# The leakage length of a perforated strip when the liquid has inertia

A rigid, densely perforated strip of width $W$, length $L$ and thickness $d$ lies a distance $h$ above a flat substrate, in a liquid of viscosity $\mu$ and density $\rho$. Its holes have the areal resistance $R$. When the strip moves normal to the substrate with velocity $U$, the liquid exerts the force $F=-c_0U$, where

$$c_0=RLW\left[1-\frac{2l}{W}\tanh\frac{W}{2l}\right],\qquad l^2=\frac{h^3R}{12\mu}.\tag{1}$$

The length $l$ is the leakage length. The density is absent from (1) because the flow is assumed to be **quasi-steady**: at each instant it is the steady flow that belongs to the present value of $U$. The comments below find where this assumption enters, drop it, and evaluate the correction for a model of a silicon nitride strip in water.

### At "areal resistance": which velocity, and which area

The coordinate $x$ runs across the strip from $-W/2$ to $W/2$, and $z$ points up from the substrate. Both $U=dh/dt$ and $F$ count as positive upward. The pressure $p(x)$ in the gap is measured from the ambient pressure, and $\langle\cdot\rangle$ denotes an average over the width.

The holes are circular tubes of radius $a$ and length $d$, and they take up the fraction $\phi$ of the area. Let $j$ be the upward volume flow through them per unit area of the *whole* strip, measured *relative to the strip*. In steady flow $R$ is defined by $j=p/R$. Poiseuille's law gives the mean relative velocity $pa^2/(8\mu d)$ in one tube, and multiplication by $\phi$ gives $j$. Hence

$$R=\frac{8\mu d}{\phi a^2},\qquad l^2=\frac{2h^3d}{3\phi a^2}.\tag{2}$$

For these holes the viscosity cancels from the leakage length, which is then fixed by the geometry.

### At "densely perforated": the premises that stay

The following premises hold throughout, with or without inertia.

- The liquid is Newtonian and incompressible, and it does not slip at the walls. For the flow along the gap, the perforated underside counts as a no-slip wall.
- The equations are linearised in the amplitude of the motion. Thus $h$ is constant in the coefficients, and the convective acceleration, which is quadratic in the amplitude, is dropped.
- The gap and the hole pitch are small compared with $W$ and with the leakage length. The pressure is taken as uniform across the gap, and the holes act as a continuous leak.
- The holes are slender, $a\ll d$. Their flow is fully developed, and their whole pressure drop lies along the bore.
- The surrounding liquid is a reservoir at ambient pressure. It sets $p=0$ at the two edges and at the upper mouths of the holes, and it exerts no further force on the strip.
- The strip is long, $L\gg W$, so the flow in the gap runs along $x$.

### At the hyperbolic tangent: the steady derivation

Let $Q$ be the volume flow along the gap per unit length of strip. The gap volume per unit area grows at the rate $U$, and liquid leaves sideways and through the holes. Conservation of volume reads

$$U+\frac{dQ}{dx}+j=0.\tag{3}$$

Steady flow in a slit gives $Q=-G_0\,dp/dx$ with $G_0=h^3/(12\mu)$. Together with $j=p/R$, this turns (3) into $l^2p''-p=RU$, where $l^2=G_0R$ and a prime means $d/dx$. The solution that vanishes at both edges is

$$p=-RU\,P(x),\qquad P=1-\frac{\cosh(x/l)}{\cosh\beta},\qquad \beta=\frac{W}{2l}.\tag{4}$$

A rising strip therefore has suction beneath it. The pressure acts directly on the solid fraction $1-\phi$ of the underside. The remaining force $\phi p$ per unit area acts on the liquid in the holes, which passes it to the hole walls as shear. The sum is $p$, so $F=LW\langle p\rangle$ and

$$c_0=RLW\,\Phi,\qquad \Phi=\langle P\rangle=1-\frac{\tanh\beta}{\beta}.\tag{5}$$

This is (1). For $W\gg l$ it becomes $c_0=RL(W-2l)$. The leading term is proportional to the area and independent of the gap, and each edge removes an effective width $l$.

### At "quasi-steady": three places of entry

Equation (3) is kinematic and holds at any frequency. The assumption was used in three other steps:

1. The law $Q=-G_0p'$ leaves out the acceleration of the liquid in the gap.
2. The law $j=p/R$ leaves out the acceleration of the liquid in the holes.
3. The transfer of the whole force $\phi p$ to the hole walls leaves out the change of momentum of that same liquid.

To redo these steps, let every quantity vary as $e^{\sigma t}$ with $\sigma=i\omega$, the physical value being the real part. Define $q^2=\sigma\rho/\mu$ with $\operatorname{Re}q>0$. The object sought is the mechanical impedance $\Gamma=-F/U$. Its real part is the damping coefficient, and a term $\sigma m$ in it represents an added mass $m$.

### At the first place: the gap

The velocity $u(z)$ along the gap obeys $\sigma\rho u=-p'+\mu\,\partial_z^2u$, with $u=0$ at $z=0$ and $z=h$. The solution is

$$u=-\frac{p'}{\sigma\rho}\left[1-\frac{\cosh q(z-h/2)}{\cosh(qh/2)}\right].$$

Integration over the gap gives $Q=-Gp'$ with

$$G=\frac{h}{\sigma\rho}\left(1-\frac{\tanh y}{y}\right),\qquad y=\frac{qh}{2}.\tag{6}$$

The series $\tanh y=y-y^3/3+2y^5/15-17y^7/315+\dots$ yields $G/G_0=1-2y^2/5+17y^4/105-\dots$, whose reciprocal is

$$\frac{G_0}{G}=1+\sigma\tau_g-\frac{(\sigma\tau_g)^2}{84}+\dots,\qquad \tau_g=\frac{\rho h^2}{10\mu}.\tag{7}$$

The steady law for the gap is thus the limit $\omega\tau_g\ll1$.

### At the second place: a hole whose wall moves

The wall of a hole moves with the strip. Write the velocity of the liquid in it as $U+v(r)$, where $r$ is the distance from the axis and $v(a)=0$. Inertia acts on the whole velocity, while viscosity acts on the part that varies with $r$:

$$\sigma\rho\,(U+v)=\frac{p}{d}+\frac{\mu}{r}\frac{d}{dr}\left(r\frac{dv}{dr}\right).$$

In terms of the modified Bessel functions $I_n$, the solution that is regular on the axis is

$$v=\frac{p-\sigma\rho dU}{\sigma\rho d}\left[1-\frac{I_0(qr)}{I_0(qa)}\right].$$

The average of the bracket over the cross-section is $1-2I_1(qa)/[qa\,I_0(qa)]$, which equals $I_2(qa)/I_0(qa)$ by the recurrence relation. Therefore

$$j=\frac{p-\sigma\rho dU}{Z},\qquad Z=\frac{\sigma\rho d}{\phi}\,\frac{I_0(qa)}{I_2(qa)}.\tag{8}$$

Two things have changed. The resistance $R$ has become an impedance $Z$, and the driving pressure has lost the part $\sigma\rho dU$ that is needed to carry the liquid column along with the strip.

With $\zeta=qa$, the series are $I_0=1+\zeta^2/4+\zeta^4/64+\dots$ and $8I_2/\zeta^2=1+\zeta^2/12+\zeta^4/384+\dots$. Their quotient is $Z/R$:

$$\frac{Z}{R}=1+\sigma\tau_h-\frac{(\sigma\tau_h)^2}{32}+\dots,\qquad \tau_h=\frac{\rho a^2}{6\mu}.\tag{9}$$

By (2), $R\tau_h=4\rho d/(3\phi)$. The steady law for the holes is the limit $\omega\tau_h\ll1$.

### At the third place: what reaches the strip

Per unit area of strip, the liquid in the holes has the upward momentum $\rho d(\phi U+j)$. It is pushed by $\phi p$ from below and held back by the walls. If $S$ is the upward shear force on the walls per unit area of strip, Newton's second law gives

$$\sigma\rho d\,(\phi U+j)=\phi p-S.$$

Adding the force $(1-\phi)p$ on the underside to $S$ gives

$$\frac{F}{LW}=\big\langle\,p-\sigma\rho d\,(\phi U+j)\,\big\rangle.\tag{10}$$

At $\sigma=0$ this returns the force used in (5).

### At "leakage length": it becomes complex

Introduce the ratio $s=\sigma\rho d/Z$, so that $j=p/Z-sU$. With $Q=-Gp'$, equation (3) becomes

$$\lambda^2p''-p=Z(1-s)\,U,\qquad \lambda^2=GZ,\tag{11}$$

where $\operatorname{Re}\lambda>0$. This has the form of the steady equation, with $\lambda$ in place of $l$ and $Z(1-s)$ in place of $R$. The mean pressure follows from (4) and (5) by the same replacements.

Inserting $j$ into (10) gives $F/(LW)=(1-s)\langle p\rangle-\sigma\rho d(\phi-s)U$, and so

$$\Gamma=LW\left\{Z(1-s)^2\left[1-\frac{2\lambda}{W}\tanh\frac{W}{2\lambda}\right]+\sigma\rho d\,(\phi-s)\right\}.\tag{12}$$

Equation (12) replaces (1) under the premises that stay, with $|\lambda|$ as the leakage length in them. One factor $1-s$ comes from the driving pressure in (8) and the other from the force balance (10). Substituting $Z$ and $\lambda$ for $R$ and $l$ in (1) would miss both factors and the last term.

### At the first correction: a mass

Both $G$ and $Z$ are power series in $\sigma$ with real coefficients, and so is $\Gamma$. For $\sigma=i\omega$ the odd powers are imaginary and the even powers are real. The first correction is therefore in phase with the acceleration, and the damping coefficient has no term linear in $\omega$.

To first order, (7) and (9) give

$$\lambda^2=l^2\,[1+\sigma(\tau_h-\tau_g)],\qquad Z(1-s)^2=R+\sigma(R\tau_h-2\rho d).$$

Since $\beta$ is proportional to $(l^2)^{-1/2}$, a relative change $\epsilon$ of $l^2$ changes $\Phi$ by $-\epsilon\Psi$, where

$$\Psi=\frac{\beta}{2}\frac{d\Phi}{d\beta}=\frac12\left(\frac{\tanh\beta}{\beta}-\frac{1}{\cosh^2\beta}\right).\tag{13}$$

The last term of (12) contributes $\sigma\rho d\phi$ per unit area. Collecting the terms linear in $\sigma$, and using $R\tau_h=4\rho d/(3\phi)$, gives

$$\Gamma=c_0+i\omega m+O(\omega^2),\qquad m=m_g+m_h,\tag{14}$$

$$m_g=RLW\,\Psi\,\tau_g,\qquad m_h=\rho dLW\left[\frac{4(\Phi-\Psi)}{3\phi}-2\Phi+\phi\right].\tag{15}$$

Relative to the force in (1), the correction has the size $\omega\tau$, with $\tau=m/c_0$. The expansion rests on $\omega\tau_g\ll1$ and $\omega\tau_h\ll1$.

### At the two masses: a check by kinetic energy

Integration of the steady profile (4) gives

$$l^2\langle P'^2\rangle=\Psi,\qquad \langle P^2\rangle=\Phi-\Psi.$$

The power dissipated per unit area is $\langle Q^2\rangle/G_0=RU^2\Psi$ in the gap and $R\langle j^2\rangle=RU^2(\Phi-\Psi)$ in the holes. The gap thus accounts for the fraction $\Psi/\Phi$ of the damping.

Now take the kinetic energy of this steady flow, with $U$ real. For the parabolic profile in a slit, the mean square velocity is $6/5$ of the squared mean. Twice the kinetic energy of the gap per unit area is then

$$\frac{6\rho}{5h}\langle Q^2\rangle=\frac{6\rho G_0}{5h}\,RU^2\Psi=RU^2\Psi\,\tau_g.$$

In a tube the corresponding factor is $4/3$, and it applies to the relative velocity $v$, whose mean is $j/\phi$. Averaging $(U+v)^2$, with $j=-UP$, gives twice the kinetic energy in the holes per unit area:

$$\rho d\left\langle\phi U^2+2Uj+\frac{4j^2}{3\phi}\right\rangle=\rho dU^2\left[\phi-2\Phi+\frac{4(\Phi-\Psi)}{3\phi}\right].$$

These two expressions reproduce (15). The energies of the liquid in the gap and in the holes are $m_gU^2/2$ and $m_hU^2/2$, so both masses are positive. The negative term $-2\Phi$ arises because the relative flow in the holes runs against the motion of the strip.

A second check is to let the holes close, $a\to0$ at fixed $\phi$, so that $\beta\to0$. Both $\Phi$ and $\Psi$ then tend to $\beta^2/3$. It follows that $c_0\to\mu LW^3/h^3$, $m_g\to\rho LW^3/(10h)$ and $m_h\to\rho\phi dLW$. The last is the mass of the liquid trapped in the holes.

### At "proportional to the area": the mass has its own crossover

For $W\gg l$ one has $\Phi=1-2l/W$ and $\Psi=l/W$, apart from terms that fall exponentially with $\beta$. Equation (15) then splits into an area term and an edge term:

$$m=LW\,m_A+L\,m_E,\tag{16}$$

$$m_A=\rho d\left(\frac{4}{3\phi}-2+\phi\right),\qquad m_E=\frac{6\rho l^3}{5h}-\frac{4(1-\phi)}{\phi}\,\rho dl.$$

The first term of $m_E$ is the whole contribution of the gap. It does not grow with $W$, because the sideways flow decays over the distance $l$ from each edge. At an edge, (4) gives the mean speed $|Q|/h=(l/h)\,|U|\tanh\beta$, and the square of the large factor $l/h$ enters the kinetic energy. For fixed holes, (2) makes $l$ proportional to $h^{3/2}$, so the gap mass of a wide strip grows as $h^{7/2}$.

In the damping, the area term outweighs the edge term once $W>2l$. In the mass, for $m_E>0$, it does so once $W$ exceeds

$$W_*=\frac{m_E}{m_A}.\tag{17}$$

If $W_*\gg l$, there is a range of widths in which the damping is governed by the area while the added mass is governed by the edges.

### At the damping coefficient: its change is of second order

For a wide strip, set $\tanh(W/2\lambda)=1$ in (12). The terms in $s^2$ cancel from the part proportional to $W$, which leaves

$$\frac{\Gamma}{L}=W\,[Z-\sigma\rho d(2-\phi)]-2lRE,\qquad E=\left(\frac{G}{G_0}\right)^{1/2}\left(\frac{Z}{R}\right)^{3/2}(1-s)^2.$$

Here $s=\tfrac34\phi\,\sigma\tau_h\,R/Z$. Taking the logarithm and using (7) and (9) gives $\ln E=e_1\sigma+k\sigma^2+\dots$, with

$$e_1=-\frac{\tau_g}{2}+\frac32(1-\phi)\tau_h,\qquad k=\frac{43}{168}\tau_g^2-\left(\frac{51}{64}-\frac{3\phi}{2}+\frac{9\phi^2}{16}\right)\tau_h^2.$$

The coefficient of $\sigma^2$ in $E$ is $e_2=k+e_1^2/2$, that is,

$$e_2=\frac{8}{21}\tau_g^2-\frac34(1-\phi)\tau_g\tau_h+\left(\frac{21}{64}-\frac{3\phi}{4}+\frac{9\phi^2}{16}\right)\tau_h^2.$$

With $\sigma^2=-\omega^2$, the damping coefficient becomes $\operatorname{Re}\Gamma=c_0+\Delta c+O(\omega^4)$, where

$$\Delta c=\omega^2RL\left(\frac{W\tau_h^2}{32}+2l\,e_2\right).\tag{18}$$

For $\tau_h\ll\tau_g$ the edge term is $\tfrac{16}{21}RLl\,(\omega\tau_g)^2$, which is positive. Inertia hinders the escape of liquid through the edges, so they relieve less of the pressure and the damping rises.

### At the size of the correction: a model nitride strip in water

Represent water by a liquid with an assumed viscosity of 0.001 Pa s and an assumed density of 1000 kg/m³. Represent silicon nitride by a rigid solid with an assumed density $\rho_s$ of 3000 kg/m³. All results below belong to this model.

The strip is 300 µm wide, 3 mm long and 2 µm thick, and the gap is 2 µm. The holes have a radius of 0.25 µm and an area fraction of 0.2. On a square lattice their pitch is $a\sqrt{\pi/\phi}$, or 0.991 µm.

Equation (2) gives a resistance $R$ of 1.28 × 10⁶ Pa s/m and a leakage length of 29.2 µm. The ratio $h/l$ is 0.0685 and $\beta$ is 5.13. The factors $\Phi$ and $\Psi$ are 0.805 and 0.0973, and the quasi-steady damping coefficient $c_0$ is 0.928 N s/m.

The time $\tau_g$ is 400 ns and $\tau_h$ is 10.4 ns, so the gap sets the stricter condition on the frequency. Equation (15) gives an added mass of 5.08 × 10⁻⁸ kg. The gap supplies 88.3 % of this mass but 12.1 % of the damping. The crossover width $W_*$ is 1440 µm, while $2l$ is 58.4 µm. The strip lies between the two: its damping is governed by the area and its added mass by the edges.

The time $\tau=m/c_0$ is 54.8 ns. By (14), the inertial force reaches one percent of the damping force at 29.1 kHz, where $\omega\tau_g$ is 0.0731. The strip's own mass, $\rho_s(1-\phi)dLW$, is 4.32 × 10⁻⁹ kg, and the added mass is 11.8 times as large. In the equation of motion, a correction that is small beside the damping force is thus more than ten times the inertial force of the solid.

The table compares the leading corrections (14) and (18) with the unexpanded impedance (12). The last four columns are percentages of $c_0$.

| Frequency (kHz) | $\omega\tau_g$ | $\lvert\lambda\rvert/l$ | $\omega m$ | $\operatorname{Im}\Gamma$ | $\Delta c$ | $\operatorname{Re}\Gamma-c_0$ |
|---|---|---|---|---|---|---|
| 10 | 0.0251 | 1.00 | 0.344 | 0.344 | 0.00558 | 0.00556 |
| 100 | 0.251 | 0.984 | 3.44 | 3.33 | 0.558 | 0.532 |
| 300 | 0.754 | 0.892 | 10.3 | 8.11 | 5.03 | 3.56 |
| 1000 | 2.51 | 0.608 | 34.4 | 13.0 | 55.8 | 11.3 |

In the first row both leading corrections agree with (12) to within a hundredth of their values, and in the second to within a tenth. In the last two rows both overestimate the change. In the last row $\omega\tau$ is still below one, but $\omega\tau_g$ is above one, so the premise of the expansion is not met and (12) has to be used.

The plot below follows the last four columns of the table continuously in frequency, for the same strip and liquid. On its logarithmic axes the leading corrections $\omega m$ and $\Delta c$ are straight lines of slopes 1 and 2. The curves from (12) follow these lines at low frequency and bend below them on approaching 398 kHz, where $\omega\tau_g=1$.

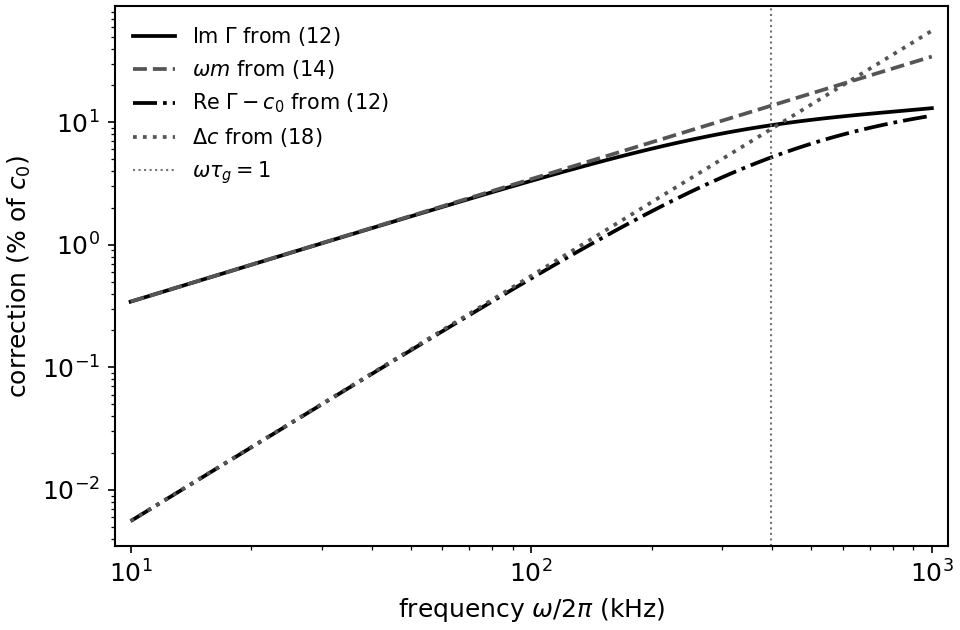

At 100 kHz, then, equation (1) gives the damping coefficient of the model to better than one percent, while it omits a force in phase with the acceleration that amounts to 3.33 % of the damping force.